# Gettering capacity of a graded dopant profile

A phosphorus-doped layer holds more gold per unit volume than the undoped interior of the same wafer, under the premises below. The excess varies with depth because the electron concentration does. This guide reduces the graded layer to a single length, its **gettering capacity**, and uses that length to find how much gold remains in the interior. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

Depth $x$ runs inward from the doped surface of a wafer of thickness $W$. The system is a model semiconductor with phosphorus as a shallow donor and gold as an acceptor impurity.

1. The temperature is uniform and fixed, and gold has reached equilibrium throughout the wafer. No gold enters or leaves.
2. Gold takes three forms: neutral and unpaired (concentration $C_0$), singly negative and unpaired ($C_-$), and a neutral pair of negative gold with a phosphorus donor ($C_{\rm pair}$).
3. Gold is dilute, and the mass-action law holds with constants independent of depth.
4. The phosphorus profile stays fixed during gettering. All unpaired phosphorus is ionised, with concentration $N(x)$. Gold is so dilute that its effect on $N$ and on the charge balance is left out; Section 8 tests this.
5. The material is locally neutral. Electrons ($n$) and holes ($h$) obey $nh=n_i^2$.
6. The doped layer is thin compared with $W$, so the wafer has an undoped interior where $n=n_i$. Total gold there has concentration $C_b$.

The excess enhancement and the capacity are defined by

$$\kappa(x)=\frac{C(x)-C_b}{C_b},\qquad G=\int_0^\infty \kappa(x)\,dx ,$$

where $C=C_0+C_-+C_{\rm pair}$. Since $\kappa$ is a pure number, $G$ is a length. Subtracting $C_b$ makes the integrand vanish in the undoped interior.

## 2. Why pairing gives the exponent 2

At equilibrium the chemical potential of neutral unpaired gold is uniform. The electric potential does no work on a neutral species, and the species is dilute, so $C_0$ is uniform too.

Capture of an electron by neutral gold obeys the mass-action law

$$\frac{C_-}{C_0}=\frac{n}{n_*},$$

where $n_*$ is the electron concentration at which the two unpaired forms are equally abundant. Pairing obeys

$$C_{\rm pair}=K_P\,C_-\,N=\frac{K_P C_0}{n_*}\,nN ,$$

where $K_P$ has the unit of volume.

**Predict.** If phosphorus supplies nearly all the electrons, which power of $n$ governs the pairs?

**Answer.** One factor $n$ comes from charging the gold and the other from finding a donor. With $n=N$, the pair concentration is proportional to $n^2$.

To obtain the enhancement, add the three forms. In the interior $N=0$ and $n=n_i$, so $C_b=C_0(1+n_i/n_*)$. Subtracting and dividing gives

$$\kappa=\frac{(n-n_i)+K_P\,nN}{n_*+n_i}.$$

The **pair model** keeps the pairing term and sets $n=N$:

$$\kappa=k_s\left(\frac{n}{n_s}\right)^2,\qquad k_s=\frac{K_P N_s^2}{n_*+n_i},$$

where the subscript $s$ marks surface values and $n_s=N_s$ in this model. Section 7 bounds the capacity that these two simplifications leave out.

## 3. Capacity for a general exponent

Let the excess enhancement be $\kappa=k_s(n/n_s)^p$ with $p>0$. Then

$$G=k_s\int_0^\infty\left(\frac{n(x)}{n_s}\right)^p dx .$$

The integral is a length, which we call $L_{\rm eff}$. A uniform layer with enhancement $k_s$ and thickness $L_{\rm eff}$ has the same capacity $G=k_sL_{\rm eff}$.

**Predict.** For $n=n_s e^{-x/L}$, what does raising the profile to the power $p$ do to its decay length?

**Answer.** It divides the length by $p$, because $(e^{-x/L})^p=e^{-px/L}$. Therefore

$$G_{\rm exp}=k_s\int_0^\infty e^{-px/L}dx
=k_s\left[-\frac{L}{p}e^{-px/L}\right]_0^\infty=\frac{k_sL}{p}.$$

**Predict.** For $n=n_s e^{-x^2/L^2}$, does the effective thickness also fall as $1/p$?

**Answer.** It falls as $1/\sqrt p$. The power gives $e^{-px^2/L^2}$, and the substitution $u=\sqrt p\,x/L$ gives $dx=(L/\sqrt p)\,du$. Hence

$$G_{\rm Gauss}=\frac{k_sL}{\sqrt p}\,J,\qquad J=\int_0^\infty e^{-u^2}du .$$

To evaluate $J$, write its square as an integral over the first quadrant and change to polar coordinates:

$$J^2=\int_0^{\pi/2}d\theta\int_0^\infty r\,e^{-r^2}dr
=\frac{\pi}{2}\cdot\frac12=\frac{\pi}{4}.$$

Since $J$ is positive, $J=\sqrt\pi/2$, and

$$\boxed{G_{\rm Gauss}=\frac{k_sL}{2}\sqrt{\frac{\pi}{p}}}$$

For gold–phosphorus pairs, $p=2$ and

$$G_2=\frac{k_sL}{2}\sqrt{\frac{\pi}{2}} .$$

## 4. Where in the layer the capacity sits

Let $\phi(d)$ be the fraction of the capacity between the surface and depth $d$. Stopping the two integrals at $d$ and dividing by their full values gives

$$\phi_{\rm exp}(d)=1-e^{-pd/L},\qquad
\phi_{\rm Gauss}(d)=\operatorname{erf}\!\left(\frac{\sqrt p\,d}{L}\right).$$

**Predict.** Keep $k_s$, $L$ and $d$ fixed and raise $p$. What happens to the total capacity, and what happens to the fraction held in the skin above $d$?

**Answer.** The total falls, while the skin's fraction rises. Both expressions for $\phi$ increase with $p$ and tend to 1 as $p\to\infty$, for any fixed $d>0$. The most heavily doped skin therefore dominates the capacity as $p$ rises.

The table evaluates the formulas, with the skin taken as the region down to $d=L/2$.

| $p$ | $L_{\rm eff}/L$, exponential | $L_{\rm eff}/L$, Gaussian | Skin fraction, exponential | Skin fraction, Gaussian |
|---|---|---|---|---|
| 1 | 1 | 0.886 | 0.393 | 0.520 |
| 2 | 1/2 | 0.627 | 0.632 | 0.683 |
| 4 | 1/4 | 0.443 | 0.865 | 0.843 |

## 5. From capacity to remaining gold

Let $C_i$ be the uniform gold concentration before gettering. Gold per unit area is conserved. By the definition of $\kappa$, the final concentration is $C_b(1+\kappa)$, so

$$C_iW=\int_0^W C_b\,[1+\kappa(x)]\,dx=C_b(W+G).$$

The last step replaces the upper limit $W$ by infinity in the integral of $\kappa$, as premise 6 allows. For the Gaussian power law the added part is the fraction $\operatorname{erfc}(\sqrt p\,W/L)$ of $G$. Solving for the interior concentration gives

$$\frac{C_b}{C_i}=\frac{1}{1+G/W}.$$

**Predict.** What capacity halves the gold concentration in the interior?

**Answer.** Setting $C_b/C_i=1/2$ gives $G=W$. The capacity is the thickness of undoped wafer that would hold as much gold as the layer's excess.

## 6. What a longer drive-in does

Let a thin phosphorus dose $Q$ per unit area diffuse from a sealed surface with constant diffusivity $D$ for a time $t$. The profile is

$$N=\frac{Q}{\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)} .$$

It satisfies the diffusion equation, has zero slope at $x=0$ and contains the dose $Q$. Comparison with $N_se^{-x^2/L^2}$ gives

$$L=2\sqrt{Dt},\qquad N_s=\frac{2Q}{\sqrt\pi\,L}.$$

**Predict.** A longer drive-in makes the layer deeper. Does the pair model's capacity rise?

**Answer.** It falls. Write $k_s=BN_s^2$ with $B=K_P/(n_*+n_i)$, which is fixed at a given gettering temperature. Then

$$G_2=B\,\frac{4Q^2}{\pi L^2}\cdot\frac L2\sqrt{\frac\pi2}
=B\sqrt{\frac2\pi}\,\frac{Q^2}{L}.$$

The surface enhancement falls as $1/L^2$, while the thickness grows as $L$. Because $L\propto\sqrt t$, four times the drive-in time halves the capacity at fixed dose.

## 7. A bound on the pair model

The pair model dropped the unpaired ions and set $n=N$. Both steps can be checked from the premises.

Neutrality without the gold charge reads $N+h=n$. With $h=n_i^2/n$ this becomes

$$f(n)=n^2-Nn-n_i^2=0,\qquad
n=\frac{N+\sqrt{N^2+4n_i^2}}{2}.$$

The function $f$ has one positive root. For positive arguments it is negative below that root and positive above it. For $N>0$:

- $f(N)=-n_i^2<0$, so $n>N$.
- $f(n_i)=-Nn_i<0$, so $n>n_i$.
- $f(N+n_i)=Nn_i>0$, so $n<N+n_i$.

**Predict.** Does the pair model underestimate or overestimate the full enhancement of Section 2?

**Answer.** It underestimates it. The unpaired term $n-n_i$ is positive, and $nN>N^2$. The third inequality also supplies an upper bound, since $n-n_i<N$ and $nN<N^2+Nn_i$:

$$BN^2<\kappa<B\left[N^2+N\left(n_i+\frac1{K_P}\right)\right].$$

Now integrate over the Gaussian. The formula of Section 3 with $p=1$ and $p=2$ gives

$$\frac{\int_0^\infty N\,dx}{\int_0^\infty N^2\,dx}=\frac{\sqrt2}{N_s},$$

and therefore

$$G_2<G<G_2\left[1+\frac{\sqrt2}{N_s}\left(n_i+\frac1{K_P}\right)\right].$$

The relative error of the pair model thus tends to zero as $N_s$ grows at fixed $n_i$ and $K_P$.

## 8. Numerical illustration: gold in a Gaussian phosphorus layer

The exercise specifies a wafer of thickness $W=$ 0.5 mm with a phosphorus layer on one face. The layer has $N_s=$ 10²⁰ cm$^{-3}$ and $L=$ 2000 nm. The initial gold concentration is $C_i=$ 10¹⁴ cm$^{-3}$.

Three parameters at the gettering temperature are assumed: $n_i=$ 5 × 10¹⁸ cm$^{-3}$, $n_*=$ 5 × 10¹⁸ cm$^{-3}$ and $K_P=$ 5 × 10⁻¹⁸ cm$^3$. The results below belong to this model.

**Step 1: surface enhancement.** The formula $k_s=K_PN_s^2/(n_*+n_i)$ gives $k_s=$ 5000.

**Step 2: capacity.** The equivalent uniform layer has thickness $L_{\rm eff}=(L/2)\sqrt{\pi/2}=$ 1250 nm. Multiplying by $k_s$ gives $G_2=$ 6.27 mm.

**Predict.** The phosphorus layer is far thinner than the wafer. Does its excess nevertheless hold most of the gold?

**Step 3: remaining gold.** Yes, because $G_2>W$. The balance of Section 5 gives $C_b/C_i=$ 0.0739, or $C_b=$ 7.39 × 10¹² cm$^{-3}$. The layer's excess holds 92.6 % of the gold.

**Step 4: location.** Half of $G_2$ lies above the depth where $\operatorname{erf}(\sqrt2\,d/L)=1/2$, which is $d=$ 674 nm. The same skin contains 36.7 % of the phosphorus dose, so its share of the capacity exceeds its share of the dopant.

**Step 5: test of the simplifications.** The bound of Section 7 allows the full capacity to exceed $G_2$ by less than 7.35 %. Numerical integration of the full $\kappa$, with unpaired ions and the neutrality root included, gives $G=$ 6.33 mm, which is 0.989 % above $G_2$. The corresponding remaining fraction is $C_b/C_i=$ 0.0732.

$N_s$ is varied in the plot of the capacity, with $L=$ 2000 nm, $n_i=$ 5 × 10¹⁸ cm$^{-3}$, $n_*=$ 5 × 10¹⁸ cm$^{-3}$ and $K_P=$ 5 × 10⁻¹⁸ cm$^3$ held fixed. The full capacity lies between the pair model and the upper bound of Section 7, and the three curves draw together as $N_s$ grows. The horizontal line marks $G=W=$ 0.5 mm, where half of the initial gold concentration remains in the interior.

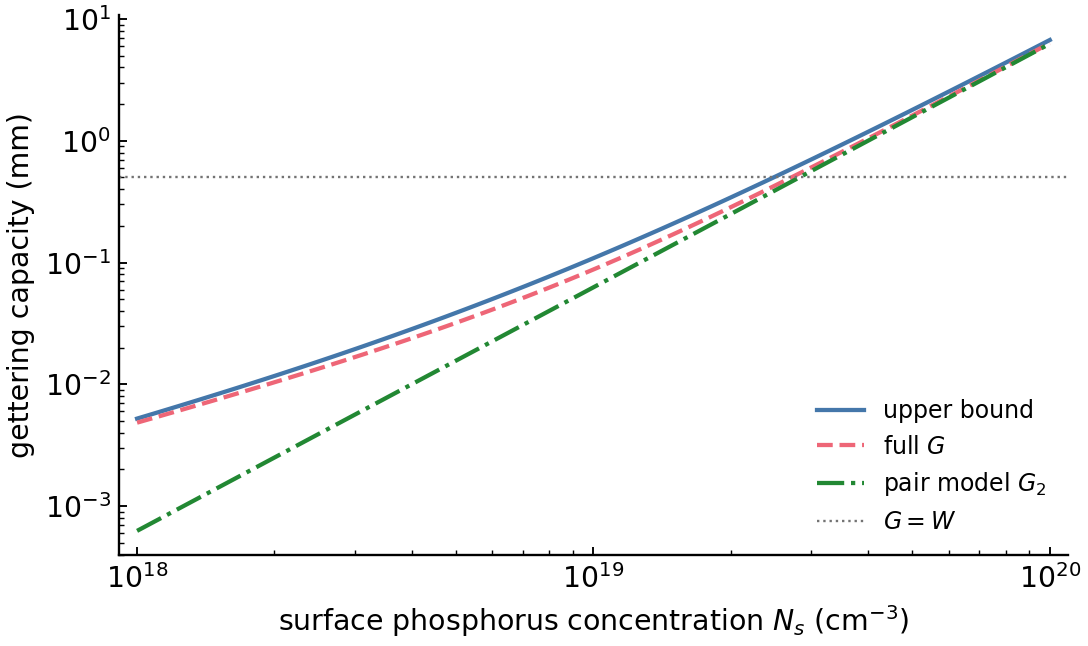

**Step 6: test of the dilute premise.** From Section 2, $C_-/n=C_b/(n_*+n_i)$ at every depth. With the pair model's $C_b$ this ratio is 7.39 × 10⁻⁷. The ratio of pairs to unpaired phosphorus is $K_PC_-$, which is largest at the surface, where it is 3.70 × 10⁻⁴. Both ratios are below one in a thousand, in keeping with premise 4. The tail fraction $\operatorname{erfc}(\sqrt2\,W/L)$ is below one in a million, which supports the infinite upper limit.

For this model layer, the pair formula thus gives a capacity of 6.27 mm and leaves the wafer's interior with 7.39 % of its initial gold concentration.